\textbf{How do I get a Franck--Condon factor from the Mulliken difference potential?}

I am modelling B$\to$X emission of $^{79}$Br$_2$ (atomic mass 78.918 amu, reduced mass $\mu$ half of that) with two rotationless Morse curves. A prime marks the upper state B and a double prime the lower state X; neither denotes a derivative:
\begin{equation}
V'=T+D'(1-y')^2,\qquad V''=D''(1-y'')^2,
\end{equation}
with $y'=e^{-a(R-R_e')}$ and $y''=e^{-a(R-R_e'')}$. All curve parameters are assumed round values. With energies quoted as wavenumbers $E/hc$, they are $T=15900$ cm$^{-1}$, $D'=3800$ cm$^{-1}$, $D''=16000$ cm$^{-1}$, $R_e'=2.68$ \AA, $R_e''=2.28$ \AA\ and a common $a=2.0$ \AA$^{-1}$.

For emission from $v'=10$ to $v''=19$ and $v''=20$, which bond length controls the overlap, and what is $q=|\langle v'|v''\rangle|^2$ in the stationary-phase approximation? Why do these neighbouring bands have such different factors?

\bigskip
\textbf{Answer}

\textbf{1. The stationary point.} In either well let $p=\sqrt{2\mu(E-V)}$ be the radial momentum, $u=p/\mu$ the speed, and $R_1<R_2$ the turning points. The classical angular frequency at energy $E$ is $\omega=\pi/\int_{R_1}^{R_2}dR/u$. Between the turning points the JWKB function is
\begin{equation}
\psi=\sqrt{\frac{2\omega}{\pi u}}\,\cos\left(\sigma-\frac{\pi}{4}\right),\qquad
\sigma(R)=\frac1\hbar\int_{R_1}^{R}p\,dR,
\end{equation}
normalised to one with $\cos^2$ replaced by its mean $1/2$.

The product $\psi'\psi''$ splits into terms with the sum and the difference of the phases. The sum has slope $(p'+p'')/\hbar>0$, so it has no stationary point and is dropped at leading order. What remains is
\begin{equation}
\langle v'|v''\rangle\simeq\frac{\sqrt{\omega'\omega''}}{\pi}\int\frac{\cos\Phi}{\sqrt{u'u''}}\,dR,\qquad \Phi=\sigma'-\sigma''.
\end{equation}
Since $d\Phi/dR=(p'-p'')/\hbar$, the phase is stationary at the point $R^*$ where the momenta, and hence the kinetic energies, are equal. In terms of the Mulliken difference potential $V_{\mathrm M}$,
\begin{equation}
V_{\mathrm M}(R)\equiv E'+V''(R)-V'(R),\qquad V_{\mathrm M}(R^*)=E''.
\end{equation}
With $\Delta=V'-V''$, this says that the photon energy $E'-E''$ equals $\Delta(R^*)$.

\textbf{2. The Franck--Condon factor.} From here on $u$ is the common speed at $R^*$. Using $dp/dR=-(dV/dR)/u$ for each state gives, at $R^*$,
\begin{equation}
\frac{d^2\Phi}{dR^2}=-\frac{1}{\hbar u}\frac{d\Delta}{dR}=\frac{\eta}{\delta^2},\qquad
\delta=\sqrt{\frac{\hbar u}{|d\Delta/dR|}},
\end{equation}
where $\eta=-\operatorname{sgn}(d\Delta/dR)$. Freeze the amplitude at $R^*$, expand $\Phi$ to second order in $\xi=R-R^*$ about $\Phi^*=\Phi(R^*)$, and use the Fresnel integral
\begin{equation}
\int_{-\infty}^{\infty}\cos\left(\Phi^*+\frac{\eta\xi^2}{2\delta^2}\right)d\xi=\sqrt{2\pi}\,\delta\cos\left(\Phi^*+\eta\frac{\pi}{4}\right).
\end{equation}
Multiplying by $\sqrt{\omega'\omega''}/(\pi u)$ and squaring gives
\begin{equation}\label{eq:fcf}
q\simeq q_0\cos^2\left(\Phi^*+\eta\frac{\pi}{4}\right),\qquad
q_0=\frac{2\hbar\,\omega'\omega''}{\pi u\,|d\Delta/dR|_{R^*}}.
\end{equation}
The premises are JWKB functions near $R^*$, a single stationary point with $d\Delta/dR\neq0$, and a width $\delta$ small compared with the distance to the turning points and with the scale on which $d\Delta/dR$ varies.

\textbf{3. The Morse curves.} For either state define $\lambda=\sqrt{2\mu D}/(\hbar a)$, let $\epsilon D$ be the energy above the minimum, and put $k=\sqrt{1-\epsilon}$. With $dR=-dy/(ay)$, the action integral from the inner turning point $y=1+\sqrt\epsilon$ is
\begin{equation}\label{eq:action}
\frac{\sigma}{\lambda}=\arccos\frac{y-1}{\sqrt\epsilon}-k\arccos\frac{y-k^2}{y\sqrt\epsilon}-\sqrt{\epsilon-(1-y)^2}.
\end{equation}
At the outer turning point $\sigma=\pi\lambda(1-k)$. Setting this equal to $\pi(v+\frac12)$ and using $\hbar\omega=dE/dv$ gives
\begin{equation}
k=1-\frac{v+\frac12}{\lambda},\qquad \hbar\omega=\frac{2Dk}{\lambda}.
\end{equation}
Your data give $\lambda'=47.156$ and $\lambda''=96.762$. The emitting level has $E'=17403.9$ cm$^{-1}$ and $\omega'=23.6$ ps$^{-1}$.

Because $a$ is common, $y'=by''$ with $b=e^{a(R_e'-R_e'')}=2.2255$. Writing $y$ for $y''$,
\begin{equation}
\Delta=C_0+C_1y+C_2y^2,
\end{equation}
where
\begin{align}
C_0&=T+D'-D''=3700.0\ \mathrm{cm^{-1}},\\
C_1&=2(D''-bD')=15085.9\ \mathrm{cm^{-1}},\\
C_2&=b^2D'-D''=2821.5\ \mathrm{cm^{-1}}.
\end{align}
Both $C_1$ and $C_2$ are positive, so $\Delta$ falls monotonically with $R$. There is therefore at most one stationary point, and $\eta=+1$. It lies at
\begin{equation}
y^*=\frac{\sqrt{C_1^2+4C_2(E'-E''-C_0)}-C_1}{2C_2},\qquad R^*=R_e''-\frac{\ln y^*}{a},
\end{equation}
where $|d\Delta/dR|=ay^*(C_1+2C_2y^*)$.

\textbf{4. Numbers.} Evaluate \eqref{eq:action} at $by^*$ for the upper state and at $y^*$ for the lower:

\begin{center}
\begin{tabular}{lcc}
\hline
 & $v''=19$ & $v''=20$\\
\hline
$E'-E''$ (cm$^{-1}$) & 11604.8 & 11342.5\\
$R^*$ (\AA) & 2.646 & 2.662\\
$E''-V''(R^*)$ (cm$^{-1}$) & 1485.3 & 1498.6\\
$u$ (\AA/ps) & 9.49 & 9.53\\
$\omega''$ (ps$^{-1}$) & 49.7 & 49.1\\
$|d\Delta/dR|$ (meV/\AA) & 2122 & 2047\\
$\Phi^*$ (rad) & -47.796 & -49.939\\
$q_0$ & 0.0244 & 0.0249\\
$\cos^2(\Phi^*+\pi/4)$ & 0.987 & 0.196\\
$q$ & 0.0241 & 0.00488\\
\hline
\end{tabular}
\end{center}

The kinetic energies are positive, so $R^*$ is classically accessible in both states. For the first column the units cancel as follows:
\begin{equation}
q_0=\frac{2\,(0.658\ \mathrm{meV\,ps})(23.6\ \mathrm{ps^{-1}})(49.7\ \mathrm{ps^{-1}})}{\pi\,(9.49\ \text{\AA/ps})(2122\ \text{meV/\AA})}=0.0244.
\end{equation}

For this band $\delta=0.054$ \AA, more than half the 0.094 \AA\ to the nearest turning point, so the result needs a check. The Morse eigenfunctions are
\begin{equation}
\psi\propto z^{\lambda k}e^{-z/2}\,{}_1F_1(-v;\,2\lambda k+1;\,z),\qquad z=2\lambda y,
\end{equation}
with each state's own $\lambda$, $k$ and $y$. Normalising them and integrating their product numerically gives $q=0.0241$ and $0.00486$. The results of \eqref{eq:fcf} differ from these by 0.07\% and 0.5\%, respectively.

\textbf{5. Why the bands differ.} Because $\Phi$ is stationary in $R$, the shift of $R^*$ with $E''$ drops out of the derivative of $\Phi^*$. With $\partial p''/\partial E''=1/u''$ and $dE''/dv''=\hbar\omega''$,
\begin{equation}
\frac{d\Phi^*}{dv''}=-\omega''\int_{R_1''}^{R^*}\frac{dR}{u''},
\end{equation}
which is $-2.14$ rad per level at $v''=19$. One vibrational quantum thus carries the $\cos^2$ factor from 0.987 to 0.196, while $q_0$ changes by 1.9\%. The ratio of 4.9 between the model's two Franck--Condon factors comes from this change in the action difference.

The advance of $\Phi^*$ from level to level is seen by plotting the stationary-phase $q$ and its envelope $q_0$ for $v'=10$, with $v''$ treated as continuous although only its integer values are bands. The envelope rises slowly, while $q$ oscillates beneath it with a period of about 1.5 levels near $v''=19$. The two points, from the overlaps of the Morse eigenfunctions, show that $v''=19$ falls almost on a maximum and $v''=20$ close to a zero.

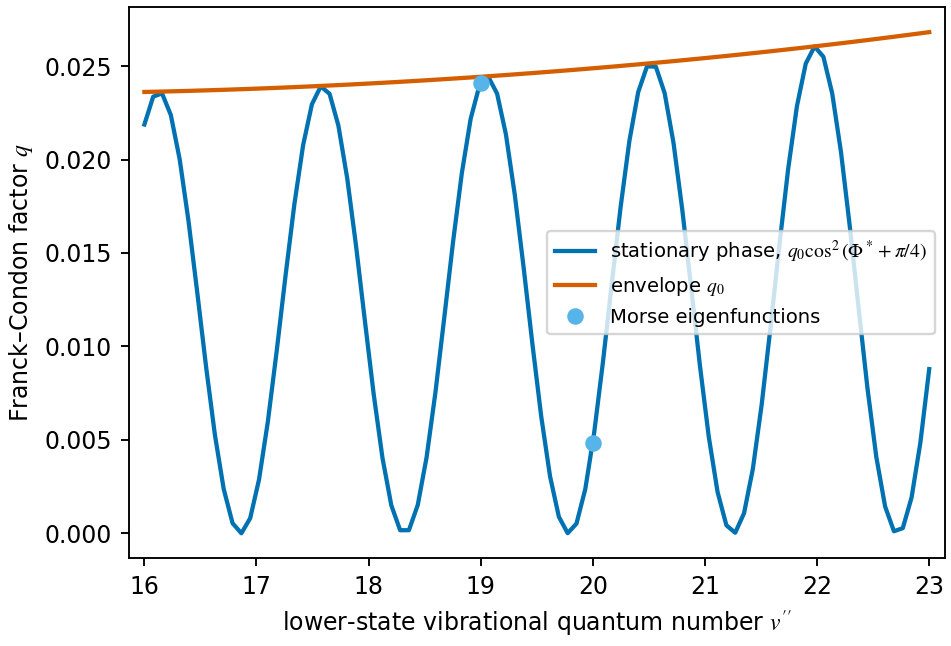

